# Snap-off limit of a stretched cylindrical joint

## Statement

A molten Sn-Pb joint hangs between two equal, parallel, coaxial circular pads of radius $a$. A lifting fixture holds the pads at separation $h$. The liquid surface is a cylinder of radius $a$, pinned to both pad edges, and gravity is left out. At constant liquid volume the cylinder is stable if and only if

$$
h<2\pi a .
$$

The snap-off limit is defined here as the height $2\pi a$ at which this stability ends. A cylinder spanning a gap $s$ has volume $V=\pi a^2 s$, and stability requires $a>s/(2\pi)$. Its volume must therefore satisfy

$$
V>\frac{s^3}{4\pi}.
$$

**Conventions.** The surface tension $\gamma>0$ is uniform, the liquid is incompressible, and the surrounding gas has uniform pressure. The axis is $z$, with pads at $z=0$ and $z=h$, and $\theta$ is the azimuth. A perturbed surface is written $r(\theta,z)$. Stable means that every sufficiently small nonzero perturbation that keeps the volume and the pinned edges raises the surface energy. Small refers to both the displacement and its slopes. The pads do not move during a perturbation.

## Use with a lifting fixture

The volume condition compares cylinders of different radii across the same gap. For a gap of 1.2 mm, the pad radius must exceed 0.191 mm and the volume must exceed 0.138 mm³. Two pad sizes, each carrying the volume that makes its joint cylindrical at this gap, give:

| Pad radius (mm) | Limit $2\pi a$ (mm) | Volume $\pi a^2s$ (mm³) | Cylinder at this gap |
|---|---|---|---|
| 0.25 | 1.57 | 0.236 | stable |
| 0.15 | 0.942 | 0.0848 | unstable |

For a fixed pair of pads the volume condition takes another form. During lifting at constant volume $V$, the joint can be a cylinder at one height, $h_c=V/(\pi a^2)$. The condition $h_c<2\pi a$ then becomes

$$
V<2\pi^2a^3 .
$$

This is an upper bound because extra liquid on fixed pads moves the cylindrical shape to a greater height. For pads of radius 0.25 mm the bound is 0.308 mm³. The lower bound at fixed gap and the upper bound at fixed pad radius both express $h<2\pi a$.

The volume condition $V>s^3/(4\pi)$ is drawn as a boundary against the gap $s$, together with the cylinder volumes $\pi a^2s$ for fixed pad radii of 0.25 mm and 0.15 mm. Each cylinder is stable while its line lies above the boundary, which it meets at $s=2\pi a$; at the marked gap of 1.2 mm only the larger pads satisfy this. Their line meets the boundary at the marked upper bound of 0.308 mm³.

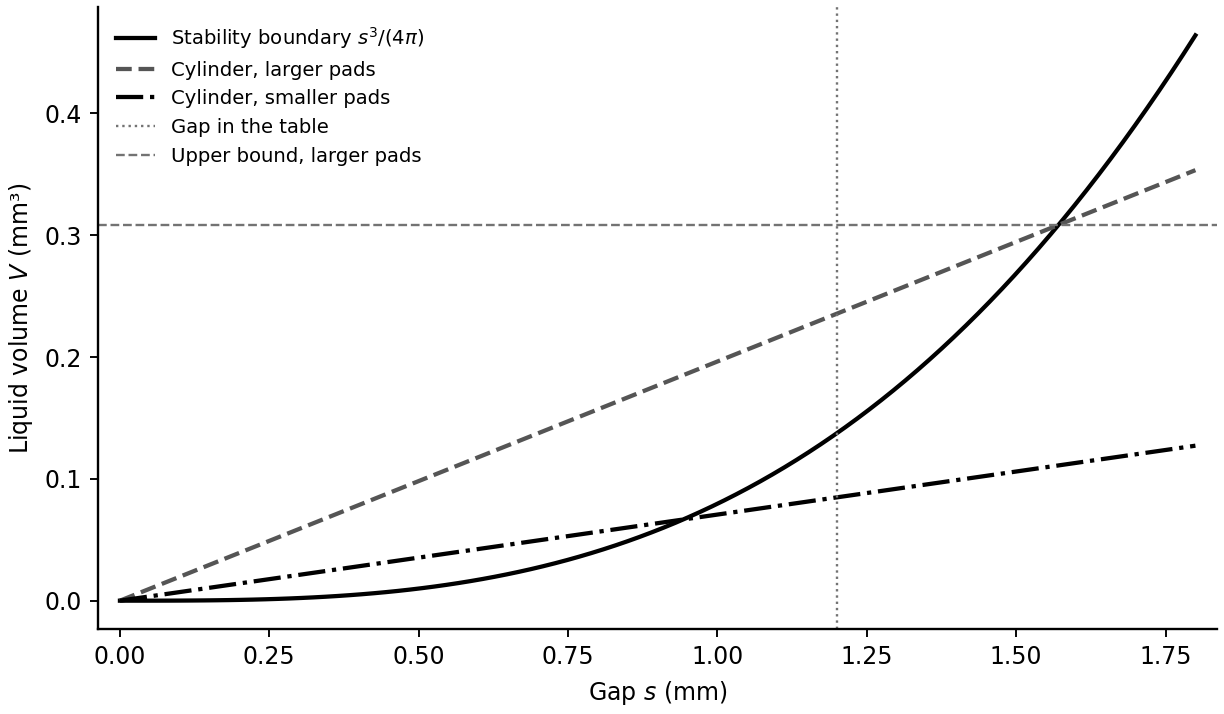

## First derivation: surface area and Fourier series

**A coordinate that makes the volume linear.** Define $w(\theta,z)$ by

$$
r^2=a^2+2aw .
$$

The volume is $V=\tfrac12\iint r^2\,d\theta\,dz$, so constant volume means

$$
\iint w\,d\theta\,dz=0 .
$$

Pinning means $w=0$ at $z=0$ and $z=h$. The wetted pad areas are fixed, so the energy changes through the free surface area alone:

$$
E=\gamma\iint\sqrt{r^2+r^2r_z^2+r_\theta^2}\;d\theta\,dz .
$$

Subscripts denote derivatives. From the definition of $w$, $rr_z=aw_z$ and $rr_\theta=aw_\theta$. Hence

$$
E=\gamma a\iint\sqrt{1+\frac{2w}{a}+w_z^2+\frac{w_\theta^2}{r^2}}\;d\theta\,dz .
$$

Expansion to second order gives

$$
\sqrt{\cdots}=1+\frac wa+\frac12\left(w_z^2+\frac{w_\theta^2}{a^2}-\frac{w^2}{a^2}\right)+\cdots .
$$

The linear term integrates to zero by the volume condition. The second-order energy change is therefore

$$
\Delta E_2=\frac{\gamma a}{2}Q,\qquad
Q=\iint\left(w_z^2+\frac{w_\theta^2}{a^2}-\frac{w^2}{a^2}\right)d\theta\,dz .
$$

**Splitting the perturbation.** Let $w_0(z)$ be the average of $w$ over $\theta$, and let $w_1=w-w_0$. The cross terms in $Q$ vanish because $w_1$ has zero average over $\theta$, so $Q=Q_0+Q_1$.

For $w_1$, the Fourier series in $\theta$ starts at azimuthal index 1. Parseval's theorem gives $\int w_{1,\theta}^2\,d\theta\ge\int w_1^2\,d\theta$, and hence

$$
Q_1\ge\iint w_{1,z}^2\,d\theta\,dz .
$$

The right side is zero only if $w_1$ does not depend on $z$. Pinning then makes $w_1=0$.

For $w_0$, the two end values are equal and the average over $z$ is zero. It therefore has a Fourier series of period $h$ without a constant term:

$$
w_0=\sum_{n\ne0}c_n e^{2\pi i n z/h}.
$$

Parseval's theorem for $w_0$ and its derivative gives

$$
\int_0^h w_{0,z}^2\,dz=h\sum_{n\ne0}\left(\frac{2\pi n}{h}\right)^2|c_n|^2
\ge\left(\frac{2\pi}{h}\right)^2\int_0^h w_0^2\,dz .
$$

It follows that

$$
Q_0\ge2\pi\left(1-\frac{h^2}{4\pi^2a^2}\right)\int_0^h w_{0,z}^2\,dz .
$$

**Stability below the limit.** If $h<2\pi a$, both parts of $Q$ are positive for nonzero perturbations. The higher-order terms must also be controlled. Pinning and a sine series in $z$ give $\int w_1^2dz\le(h/\pi)^2\int w_{1,z}^2dz$. With the bounds above, the integrals of $w^2/a^2$, $w_z^2$ and $w_\theta^2/a^2$ are each at most a fixed multiple of $Q$. The Taylor remainder of the area is bounded by these same integrals times a factor that tends to zero with $w/a$, $w_z$ and $w_\theta/a$. Thus $\Delta E>0$ for every sufficiently small nonzero perturbation.

**Instability above the limit.** The perturbation $w=b\sin(2\pi z/h)$ is pinned and conserves volume. Its energy change is

$$
\Delta E_2=\frac{\pi\gamma ahb^2}{2}\left(\frac{4\pi^2}{h^2}-\frac1{a^2}\right).
$$

This is negative for $h>2\pi a$. The perturbation thickens one half of the joint and thins the other.

## Second derivation: capillary pressure and neutral shapes

**Pressure of a displaced surface.** Let the radial displacement be $u(\theta,z)$, and let $\kappa$ be the sum of the principal curvatures, positive for the cylinder. With $\rho$ the radial coordinate, the outward unit normal is

$$
\mathbf n=\frac{(1,-r_\theta/\rho,-r_z)}{\sqrt{1+r_\theta^2/\rho^2+r_z^2}}
$$

in radial, azimuthal and axial components. Its divergence at the surface is $\kappa$. To first order the square root is 1, and setting $r=a+u$ gives

$$
\kappa=\frac1a+\mathcal Lu,\qquad
\mathcal Lu=-u_{zz}-\frac{u_{\theta\theta}}{a^2}-\frac{u}{a^2}.
$$

The Young–Laplace law gives the corresponding capillary pressure $\gamma\kappa$.

**Work along a constant-volume path.** Take a pinned function $f$ with $\iint f\,d\theta\,dz=0$. The path $r^2=a^2+2a\varepsilon f$ conserves volume and has $u=\varepsilon f+O(\varepsilon^2)$. Let $v_n$ be the normal displacement per unit change of $\varepsilon$. Work against capillary pressure gives

$$
\frac{dE}{d\varepsilon}=\int\gamma\kappa\,v_n\,dS
=\int\gamma\left(\kappa-\frac1a\right)v_n\,dS ,
$$

since constant volume implies $\int v_n\,dS=0$. To leading order, $v_n\,dS=fa\,d\theta\,dz$. Integration over $\varepsilon$ yields

$$
\Delta E=\frac{\gamma a\varepsilon^2}{2}\iint f\,\mathcal Lf\,d\theta\,dz+O(\varepsilon^3).
$$

For an angular component $g(z)\cos m\theta$ or $g(z)\sin m\theta$ with $m\ge1$, integration by parts gives a positive multiple of

$$
\int_0^h\left(g_z^2+\frac{m^2-1}{a^2}g^2\right)dz .
$$

This is positive for every nonzero pinned $g$. Loss of stability must therefore come from an axisymmetric $f(z)$.

**Why the first neutral shape fixes the limit.** For axisymmetric functions define

$$
\Lambda(h)=\min_f\frac{\int_0^h f\,\mathcal Lf\,dz}{\int_0^h f^2\,dz},
$$

with $f(0)=f(h)=0$ and $\int_0^hf\,dz=0$. By the Rellich compactness theorem, the minimum is attained in the space of pinned functions with square-integrable derivative, where the numerator is read after integration by parts. The substitution $z=ht$ gives

$$
\Lambda(h)=\frac{\mu}{h^2}-\frac1{a^2},
$$

where $\mu>0$ does not depend on $h$. Thus $\Lambda$ decreases and crosses zero once, at a height $h_*$. The second-order energy is positive below $h_*$ and can be negative above it.

At $h_*$, the minimising function satisfies $\mathcal Lf=q$, where the constant $q$ is the Lagrange multiplier for volume. Such a nonzero function is a neutral shape: to first order its pressure is uniform, changed by $\gamma q\varepsilon$. Conversely, a neutral shape at any height has $\int f\mathcal Lf\,dz=q\int f\,dz=0$, so $\Lambda\le0$ there. Therefore $h_*$ is the smallest height that admits a neutral shape.

**Solving for that height.** Put $x=z/a$ and $X=h/a$. The solution of $\mathcal Lf=q$ that vanishes at $x=0$ is

$$
f=A\sin x-B(1-\cos x),\qquad B=qa^2 .
$$

The second pin and the volume condition require

$$
\begin{aligned}
A\sin X-B(1-\cos X)&=0,\\
A(1-\cos X)-B(X-\sin X)&=0 .
\end{aligned}
$$

A nonzero solution requires the determinant to vanish:

$$
D(X)=2(1-\cos X)-X\sin X
=4\sin\frac X2\left(\sin\frac X2-\frac X2\cos\frac X2\right)=0 .
$$

With $y=X/2$, the bracket is $\sin y-y\cos y$. It starts at zero and has derivative $y\sin y$, which is positive for $0<y<\pi$. Both factors of $D$ are therefore positive for $0<X<2\pi$. The first zero is $X=2\pi$, so

$$
h_*=2\pi a .
$$

There the volume equation gives $B=0$, and the neutral shape is $f=A\sin(z/a)$.

## The limiting height itself

At $h=2\pi a$ the second-order energy of the neutral shape is zero, so the strict inequality needs a higher order. Set $w=\varepsilon a\sin x$, which conserves volume. The energy is

$$
E=2\pi\gamma a^2\int_0^{2\pi}\sqrt{1+2\varepsilon\sin x+\varepsilon^2\cos^2x}\;dx .
$$

The terms of orders 1, 2 and 3 integrate to zero. The fourth-order coefficient under the integral is

$$
-\frac{\cos^4x}{8}+\frac{3\sin^2x\cos^2x}{4}-\frac{5\sin^4x}{8},
$$

whose integral is $-3\pi/8$. Hence

$$
\Delta E=-\frac{3\pi^2}{4}\gamma a^2\varepsilon^4+O(\varepsilon^6).
$$

The odd orders vanish because the shift $x\to x+\pi$ reverses the sign of $\sin x$ and leaves the integral unchanged. The energy falls for small nonzero $\varepsilon$, so the cylinder at $h=2\pi a$ is unstable. This completes the strict condition $h<2\pi a$ for both routes.

## What each route assumes

**Both routes** assume zero gravity, uniform surface tension, constant liquid volume, rigid pads at fixed positions and edges that stay pinned. The unperturbed joint is a cylinder. The value of $\gamma$ cancels from the limit.

**The area route** assumes that each perturbed surface can be written as a single-valued $r(\theta,z)$ with small displacement and slopes. It uses Parseval's theorem to bound all such perturbations. It needs neither the Young–Laplace law nor a solution of an equilibrium equation.

**The pressure route** assumes the Young–Laplace law and displacements smooth enough for the curvature to be defined. It uses the existence of a minimising function and the scaling of $\Lambda$ with height. It finds the limit from the first neutral shape, without the Fourier inequality in $z$. By itself it determines the sign of the second-order energy; the remainder bound in the area route extends this to all sufficiently small perturbations.